# Where does the second term in the Berkowitz–Parr relation come from?

## Question

The Berkowitz–Parr relation expresses the linear response of the electron density at fixed electron number through the softness kernel:

$$\chi(r,r')\equiv\left(\frac{\delta\rho(r)}{\delta v(r')}\right)_N=-s(r,r')+\frac{s(r)\,s(r')}{S}.$$

Here $s(r,r')$ is the inverse of the hardness kernel $\eta(r,r')$, the local softness $s(r)$ is its integral over one argument, and the global softness $S$ is its integral over both. I am trying to derive this and am stuck at three points.

1. When I linearise the Euler equation I get $\int\eta(r,r')\,\delta\rho(r')\,dr'=-\delta v(r)$, and inverting that gives $\chi=-s$ with no second term. What have I dropped?
2. The local softness is also written $s(r)=Sf(r)$, where $f$ is the Fukui function. Is that a second definition, or does it follow from the first?
3. The response $\chi$ is supposed to integrate to zero over either argument, so it has no inverse, whereas $s$ has one by construction. How do these facts fit together, and can $s$ be recovered from $\chi$?

Could someone derive the relation from stated assumptions, and then show it at work in something small enough to do by hand, such as a two-site charge model of NaCl?

## Answer

You have dropped the change of the chemical potential. The kernel $-s(r,r')$ is the response at fixed chemical potential, when electrons may enter or leave the system. At fixed electron number the chemical potential shifts so that no net charge enters, and the density change caused by that shift is the second term. Both this statement and $s(r)=Sf(r)$ follow from one linear equation.

### 1. Premises and conventions

The nuclei are fixed, the system is in its ground state, and spin is not resolved. The letter $r$ stands for a point in space, $\int dr$ for a volume integral, and $\delta(r-r')$ for the Dirac delta function. The density $\rho(r)$ is the number density of electrons, so $N=\int\rho\,dr$. The external potential $v(r)$ is the potential energy of one electron. The symbol $\chi$ is reserved for the response function, and the electronegativity is written $-\mu$.

**P1.** The energy has the form

$$E_v[\rho]=F[\rho]+\int\rho(r)\,v(r)\,dr,\tag{1}$$

where the functional $F$, the internal energy of the electrons, does not depend on $v$.

**P2.** The electron number is a continuous variable. The functional $F$ is twice continuously differentiable in a neighbourhood of the reference density, and that neighbourhood includes densities with other values of $N$. The hardness kernel is the second derivative at the reference density,

$$\eta(r,r')=\frac{\delta^2F}{\delta\rho(r)\,\delta\rho(r')}.\tag{2}$$

It is symmetric, because the order of the two differentiations can be exchanged. No factor $1/2$ is included in this or any other hardness below.

**P3.** The hardness kernel is positive definite, meaning $\iint g(r)\,\eta(r,r')\,g(r')\,dr\,dr'>0$ for every nonzero $g$, and it has an inverse, the softness kernel:

$$\int\eta(r,r'')\,s(r'',r')\,dr''=\int s(r,r'')\,\eta(r'',r')\,dr''=\delta(r-r').\tag{3}$$

The functions on which $s$ acts include the constants and the potential changes to be considered. The resulting integrals converge and may be taken in either order.

**P4.** The ground-state density minimises $E_v$ at given $N$, with no other constraint active. The density and the Lagrange multiplier of this constraint depend differentiably on $N$ and $v$.

These four premises are the range of validity of what follows. No particular form of $F$ is needed.

The local and the global softness are defined by

$$s(r)=\int s(r,r')\,dr',\qquad S=\int s(r)\,dr.\tag{4}$$

The derivation uses three properties of the softness kernel.

*It is symmetric.* Exchanging the arguments in (3) and using the symmetry of $\eta$ shows that the transposed kernel $s(r',r)$ is also an inverse of $\eta$. An inverse is unique, so $s(r,r')=s(r',r)$. It therefore makes no difference which argument is integrated in (4).

*It is positive definite.* For a nonzero $g$ put $u(r)=\int s(r,r')g(r')\,dr'$. By (3), $g(r)=\int\eta(r,r')u(r')\,dr'$, so $u$ is nonzero and

$$\iint g(r)\,s(r,r')\,g(r')\,dr\,dr'=\iint u(r)\,\eta(r,r')\,u(r')\,dr\,dr'>0.$$

The choice $g=1$ gives $S>0$, so we may divide by $S$.

*The hardness kernel maps the local softness to a constant.* Integrating the first form of (3) over $r'$ and renaming the remaining integration variable gives

$$\int\eta(r,r')\,s(r')\,dr'=1\quad\text{for every }r.\tag{5}$$

### 2. The Euler equation and the response coefficients

To minimise (1) at fixed $N$, introduce a Lagrange multiplier $\mu$ and make $E_v[\rho]-\mu\int\rho\,dr$ stationary. This gives the Euler equation

$$\frac{\delta F}{\delta\rho(r)}+v(r)=\mu.\tag{6}$$

The multiplier is the same at every point $r$, but its value depends on $N$ and on the whole function $v$.

To identify it, move from one ground state to a neighbouring one. By (1), the first-order change of the ground-state energy is

$$\delta E=\int\left(\frac{\delta F}{\delta\rho(r)}+v(r)\right)\delta\rho(r)\,dr+\int\rho(r)\,\delta v(r)\,dr.$$

By (6) the bracket equals the constant $\mu$, which comes out of the integral and leaves $\int\delta\rho\,dr=\delta N$:

$$\delta E=\mu\,\delta N+\int\rho(r)\,\delta v(r)\,dr.\tag{7}$$

Thus $\mu=(\partial E/\partial N)_v$ is the chemical potential, and $\rho(r)=(\delta E/\delta v(r))_N$.

With $N$ and $v$ as the independent variables, the Fukui function, the response function and the global hardness are defined by

$$f(r)=\left(\frac{\partial\rho(r)}{\partial N}\right)_v,\quad\chi(r,r')=\left(\frac{\delta\rho(r)}{\delta v(r')}\right)_N,\quad\eta_{\mathrm g}=\left(\frac{\partial\mu}{\partial N}\right)_v.\tag{8}$$

The first two definitions say that a general first-order change of the ground-state density is

$$\delta\rho(r)=f(r)\,\delta N+\int\chi(r,r')\,\delta v(r')\,dr'.\tag{9}$$

None of the definitions (8) refers to the softness kernel. The connection comes from calculating $\delta\rho$ a second time, from (6), and comparing the result with (9).

### 3. Linearising the Euler equation

The reference state satisfies (6) with $\rho$, $v$ and $\mu$. The perturbed state satisfies it with $\rho+\delta\rho$, $v+\delta v$ and $\mu+\delta\mu$. By P1 the functional $F$ is the same in both, so $\delta F/\delta\rho(r)$ changes through the density alone. By (2) its first-order change is $\int\eta(r,r')\,\delta\rho(r')\,dr'$. Subtracting the two Euler equations gives

$$\int\eta(r,r')\,\delta\rho(r')\,dr'=\delta\mu-\delta v(r).\tag{10}$$

The equation in your first point is (10) with $\delta\mu$ set to zero.

Now apply the softness kernel to both sides. On the left, (3) returns $\delta\rho$. On the right, $\delta\mu$ is independent of position, so the kernel acting on it is integrated over one argument and becomes the local softness (4):

$$\delta\rho(r)=-\int s(r,r')\,\delta v(r')\,dr'+s(r)\,\delta\mu.\tag{11}$$

This is the density change with $\mu$ and $v$ as the independent variables. Setting first $\delta\mu$ and then $\delta v$ to zero gives the meaning of the two softnesses:

$$s(r,r')=-\left(\frac{\delta\rho(r)}{\delta v(r')}\right)_\mu,\qquad s(r)=\left(\frac{\partial\rho(r)}{\partial\mu}\right)_v.$$

Your result $-s(r,r')$ is therefore the response of a system connected to an electron reservoir that holds $\mu$ fixed.

### 4. Exchanging the chemical potential for the electron number

Integrate (11) over $r$. The left side becomes $\delta N$. In the first term on the right, the symmetry of the kernel gives $\int s(r,r')\,dr=s(r')$, and in the second the local softness integrates to $S$:

$$\delta N=-\int s(r')\,\delta v(r')\,dr'+S\,\delta\mu.\tag{12}$$

Since $S>0$, this can be solved for the shift of the chemical potential:

$$\delta\mu=\frac{\delta N}{S}+\frac1S\int s(r')\,\delta v(r')\,dr'.\tag{13}$$

Insert (13) into (11) and collect the terms in $\delta N$ and in $\delta v$:

$$\delta\rho(r)=\frac{s(r)}{S}\,\delta N+\int\left[-s(r,r')+\frac{s(r)\,s(r')}{S}\right]\delta v(r')\,dr'.\tag{14}$$

Equations (9) and (14) describe the same density change, and both hold for arbitrary, independent $\delta N$ and $\delta v$. Their coefficients must agree. The coefficient of $\delta N$ gives

$$s(r)=S\,f(r),\qquad\int f(r)\,dr=1,\tag{15}$$

where the normalisation follows from (4). This answers your second point: once the local softness is defined by (4), its proportionality to the Fukui function is a theorem. The coefficient of $\delta v(r')$ gives the **Berkowitz–Parr relation**,

$$\boxed{\chi(r,r')=-s(r,r')+\frac{s(r)\,s(r')}{S}=-s(r,r')+S\,f(r)\,f(r').}\tag{16}$$

Reading off the two coefficients of (13) in the same way gives

$$\eta_{\mathrm g}=\frac1S,\qquad\left(\frac{\delta\mu}{\delta v(r)}\right)_N=f(r).\tag{17}$$

The double integral of the softness kernel is thus the reciprocal of the global hardness. The Fukui function has two roles: it is the shape in which added electrons are distributed, and it is the weight with which a change of potential is averaged to give the shift of $\mu$. These roles supply the two factors of $f$ in (16).

The two terms of (16) correspond to two successive steps. First apply $\delta v$ with the reservoir connected. The density changes by $-\int s(r,r')\,\delta v(r')\,dr'$, and by (12) the number of electrons taken from the reservoir is

$$\delta N_\mu=-\int s(r')\,\delta v(r')\,dr'.$$

Then hold the potential fixed and remove these electrons again. By (9) the density changes by a further amount

$$-f(r)\,\delta N_\mu=\frac{s(r)}{S}\int s(r')\,\delta v(r')\,dr',$$

which is the second term of (16) acting on $\delta v$. After both steps the potential has changed by $\delta v$ and the electron number has its original value.

### 5. Sum rule, sign and the missing inverse

**Symmetry and sum rule.** Both terms of (16) are symmetric, so $\chi(r,r')=\chi(r',r)$. Integrating over $r'$ with (4) gives $-s(r)+s(r)S/S=0$, and by symmetry the same holds for the other argument:

$$\int\chi(r,r')\,dr'=0,\qquad\int\chi(r,r')\,dr=0.\tag{18}$$

The first equation says that a constant added to the potential leaves the density unchanged; by (13) it shifts $\mu$ by that same constant. The second says that the density change produced by any $\delta v$ at fixed $N$ contains no net electrons.

**Sign.** Take the potential $v+\lambda w$, with a fixed function $w(r)$, at fixed $N$. By (7), $dE/d\lambda=\int\rho\,w\,dr$. Differentiating once more with (9) and inserting (16) gives, at $\lambda=0$,

$$\frac{d^2E}{d\lambda^2}=\iint w(r)\,\chi(r,r')\,w(r')\,dr\,dr'=-\iint w(r)\,s(r,r')\,w(r')\,dr\,dr'+S\bar w^2,$$

where $\bar w=\int f\,w\,dr$ is the Fukui-weighted mean of $w$.

The right side can be written as a single quadratic form. If $w$ is replaced by $w-\bar w$ in the double integral of $s$, the two cross terms contribute $-2\bar w\int s(r)w(r)\,dr=-2S\bar w^2$, and the constant term contributes $+S\bar w^2$. The double integral is lowered by $S\bar w^2$, and therefore

$$\frac{d^2E}{d\lambda^2}=-\iint[w(r)-\bar w]\,s(r,r')\,[w(r')-\bar w]\,dr\,dr'\le0.\tag{19}$$

Because $s$ is positive definite, equality holds if and only if $w$ is constant. Hence $\chi$ is negative semidefinite. Any $w$ that $\chi$ maps to zero makes (19) vanish, so the constants make up the entire null space of $\chi$.

**What replaces the inverse.** Multiply (16) by the hardness kernel and integrate. The first term gives a delta function by (3), and the second simplifies by (5):

$$\int\chi(r,r'')\,\eta(r'',r')\,dr''=-\delta(r-r')+f(r).\tag{20}$$

Let both sides act on a density change $\delta\rho(r')$. The right side gives $-\delta\rho(r)+f(r)\,\delta N$, and the last term vanishes when $\delta N=0$. So $-\chi$ undoes the action of $\eta$ on density changes that conserve the electron number, while $s$ undoes it on all density changes. This reconciles the two facts in your third point.

### 6. Can the softness kernel be recovered from the response?

If $f$ and $S$ are known as well as $\chi$, rearranging (16) gives

$$s(r,r')=-\chi(r,r')+S\,f(r)\,f(r').\tag{21}$$

The response by itself is insufficient, as a family of functionals with the same $\chi$ and different softness kernels shows. Let $N_0$ be the electron number of the reference state, and add to $F$ the term

$$\tfrac12K\left(\int\rho\,dr-N_0\right)^2,\qquad K\ge0.$$

This term and its first derivative vanish at $N=N_0$, so the reference density and its chemical potential are unchanged. The hardness kernel becomes $\eta(r,r')+K$. It remains positive definite, since its quadratic form gains $K(\int g\,dr)^2\ge0$.

For its inverse try $s_K(r,r')=s(r,r')-c\,s(r)s(r')$ with a constant $c$. Using (3), (4) and (5) on the four products,

$$\int[\eta(r,r'')+K]\,s_K(r'',r')\,dr''=\delta(r-r')+[K-c-cKS]\,s(r').$$

The last bracket vanishes for $c=K/(1+KS)$. Inserting this value and integrating over one argument and then over both gives

$$s_K(r,r')=s(r,r')-\frac{K\,s(r)\,s(r')}{1+KS},\quad s_K(r)=\frac{s(r)}{1+KS},\quad S_K=\frac{S}{1+KS}.\tag{22}$$

All three softnesses depend on $K$, but the Fukui function $s_K(r)/S_K=f(r)$ does not. The response (16) of the modified functional is

$$-s_K(r,r')+S_Kf(r)f(r')=-s(r,r')+\frac{KS^2+S}{1+KS}\,f(r)f(r')=\chi(r,r').$$

Every value of $K$ thus gives the same $\chi$, and $\chi$ cannot determine $s$. In the limit $K\to\infty$, (22) gives $S_K\to0$ and $s_K(r,r')\to-\chi(r,r')$: an infinite energy cost for changing $N$ turns the response at fixed $\mu$ into the response at fixed $N$.

### 7. The two-site quadratic charge model

Let site 1 be Na and site 2 be Cl. The density is replaced by two numbers $n_1$ and $n_2$, the electron populations in excess of those of the neutral atoms, so site $i$ carries the charge $-en_i$, with $e$ the elementary charge. Then $N=n_1+n_2$ is counted from the neutral pair, a shift of origin that changes no derivative. The model is defined by

$$F=\mu_1^0n_1+\mu_2^0n_2+\tfrac12\eta_1n_1^2+\tfrac12\eta_2n_2^2+Jn_1n_2,\qquad E=F+v_1n_1+v_2n_2.\tag{23}$$

Here $-\mu_i^0$ and $\eta_i$ are the electronegativity and hardness of the isolated atom $i$, $J$ is the Coulomb coupling between the sites, and $v_i$ is an applied potential energy per electron. The $n_i$ may take any real values. Integrals become sums over the two sites, kernels become $2\times2$ matrices, and the delta function becomes the unit matrix.

The hardness matrix and its inverse are

$$(\eta_{ij})=\begin{pmatrix}\eta_1&J\\J&\eta_2\end{pmatrix},\qquad(s_{ij})=\frac1D\begin{pmatrix}\eta_2&-J\\-J&\eta_1\end{pmatrix},\qquad D=\eta_1\eta_2-J^2.$$

Premise P3 requires $\eta_1>0$ and $D>0$. It then follows that

$$\Delta=\eta_1+\eta_2-2J>0,$$

because $\Delta$ is the quadratic form of the hardness matrix on the vector $(1,-1)$. The local softnesses are the row sums of $(s_{ij})$, and $S$ is their total:

$$s_1=\frac{\eta_2-J}{D},\qquad s_2=\frac{\eta_1-J}{D},\qquad S=\frac{\Delta}{D}.\tag{24}$$

By (15) the Fukui indices are

$$f_1=\frac{\eta_2-J}{\Delta},\qquad f_2=\frac{\eta_1-J}{\Delta}.\tag{25}$$

Their difference is $(\eta_2-\eta_1)/\Delta$, so the site of lower hardness takes the larger share of an added electron.

Now evaluate (16). Over the common denominator $D\Delta$, the diagonal element for site 1 is

$$\chi_{11}=\frac{-\eta_2(\eta_1+\eta_2-2J)+(\eta_2-J)^2}{D\Delta}=\frac{-\eta_1\eta_2+J^2}{D\Delta}=-\frac1\Delta,$$

and the off-diagonal element is

$$\chi_{12}=\frac{J(\eta_1+\eta_2-2J)+(\eta_2-J)(\eta_1-J)}{D\Delta}=\frac{\eta_1\eta_2-J^2}{D\Delta}=\frac1\Delta.$$

Exchanging the site labels gives the other two elements, so

$$(\chi_{ij})=-\frac1\Delta\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.\tag{26}$$

Each row and each column sums to zero, as (18) requires. The softness matrix has three independent elements, while the response has one. The added term of section 6 raises $\eta_1$, $\eta_2$ and $J$ each by $K$, which leaves $\Delta$, and hence (26), unchanged.

**Check by direct minimisation.** For the neutral pair put $n_1=-q$ and $n_2=q$, so that $q$ is the number of electrons transferred from Na to Cl. The constraint is now built in, and (23) becomes

$$E(q)=-(\mu_1^0+v_1-\mu_2^0-v_2)\,q+\tfrac12\Delta\,q^2.$$

Since $\Delta>0$, the minimum lies where $dE/dq=0$:

$$q=\frac{\mu_1^0+v_1-\mu_2^0-v_2}{\Delta}.\tag{27}$$

Differentiation gives $\partial n_1/\partial v_1=-1/\Delta$ and $\partial n_1/\partial v_2=+1/\Delta$, with the opposite signs for $n_2$. This reproduces (26) without any use of the softness matrix.

### 8. Numerical illustration for NaCl

For the separation of the sites take the nearest-neighbour distance of rock salt, $R=a/2$. The compiled lattice constant of NaCl (Wikipedia listing) is $a$ = 5.64 Å, so $R$ = 2.82 Å. Model the coupling as that of two point charges in vacuum, which gives $J=e^2/(4\pi\varepsilon_0R)$ = 5.106 eV.

The atomic parameters are assumed round values: hardnesses $\eta_1$ = 6 eV and $\eta_2$ = 10 eV, and electronegativities $-\mu_1^0$ = 3 eV and $-\mu_2^0$ = 8 eV. All results below are properties of this model pair.

These inputs give $D$ = 33.93 eV² and $\Delta$ = 5.787 eV. Since $\eta_1$ and $D$ are positive, P3 is satisfied. With no applied potential, (27) gives a transfer of $q$ = 0.864 electron from Na to Cl. The Euler equation for site 1 then gives the chemical potential $\mu=\mu_1^0-(\eta_1-J)q$ = −3.77 eV.

From (24), the local softnesses are $s_1$ = 0.1442 eV⁻¹ and $s_2$ = 0.0263 eV⁻¹. Their sum is $S$ = 0.1706 eV⁻¹, which corresponds to a global hardness of 5.86 eV. The Fukui indices (25) are $f_1$ = 0.846 on Na and $f_2$ = 0.154 on Cl. The two terms of the Berkowitz–Parr relation and their sum are, in eV⁻¹:

| Element $ij$ | $-s_{ij}$ | $s_is_j/S$ | $\chi_{ij}$ |
|---|---|---|---|
| Na, Na | -0.2948 | 0.1220 | -0.1728 |
| Na, Cl | 0.1505 | 0.0223 | 0.1728 |
| Cl, Cl | -0.1769 | 0.0041 | -0.1728 |

The three elements of the softness matrix differ in magnitude. Adding the second term brings each to the magnitude $1/\Delta$ = 0.1728 eV⁻¹ required by the direct minimisation.

The term added in section 6, which puts an energy cost on changing $N$, turns the response at fixed $\mu$ continuously into the response at fixed $N$. The figure shows the magnitudes of the three elements of $s_K$ from (22) against $K$ for the model pair, with $\eta_1$, $\eta_2$ and $J$ as above. They start from those of $s_{ij}$, have moved halfway at $K=1/S$ = 5.86 eV and converge on $1/\Delta$ = 0.1728 eV⁻¹, while the response $\chi$ is the same at every $K$ and so cannot tell these softness matrices apart.

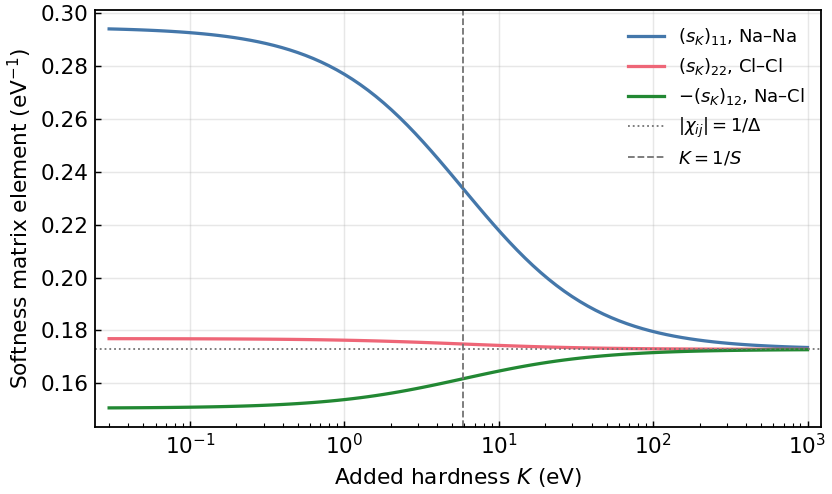

Finally, lower the potential energy on Na by 0.1 eV and leave that on Cl unchanged. Because (23) is quadratic, its Euler equations are linear, and the first-order formulas hold for this finite change. The two steps of section 4 give the following changes of population:

| Step | $\delta n_1$ (Na) | $\delta n_2$ (Cl) | $\delta N$ |
|---|---|---|---|
| Apply the potential at fixed $\mu$ | 0.0295 | -0.0151 | 0.0144 |
| Remove the excess in the proportions $f_1:f_2$ | -0.0122 | -0.0022 | -0.0144 |
| Sum: response at fixed $N$ | 0.0173 | -0.0173 | 0 |

In the first step Na gains more than Cl loses, and the reservoir supplies the difference. In the second step that difference is removed, and by (13) the chemical potential changes by $\delta\mu=f_1\,\delta v_1$ = −0.0846 eV. The net effect is that 0.0173 electron moves from Cl back to Na, reducing $q$ from 0.864 to 0.847. Using $\chi=-s$ would overestimate the gain on Na by a factor of 1.71 and would add 0.0144 electron to a pair whose electron number is fixed.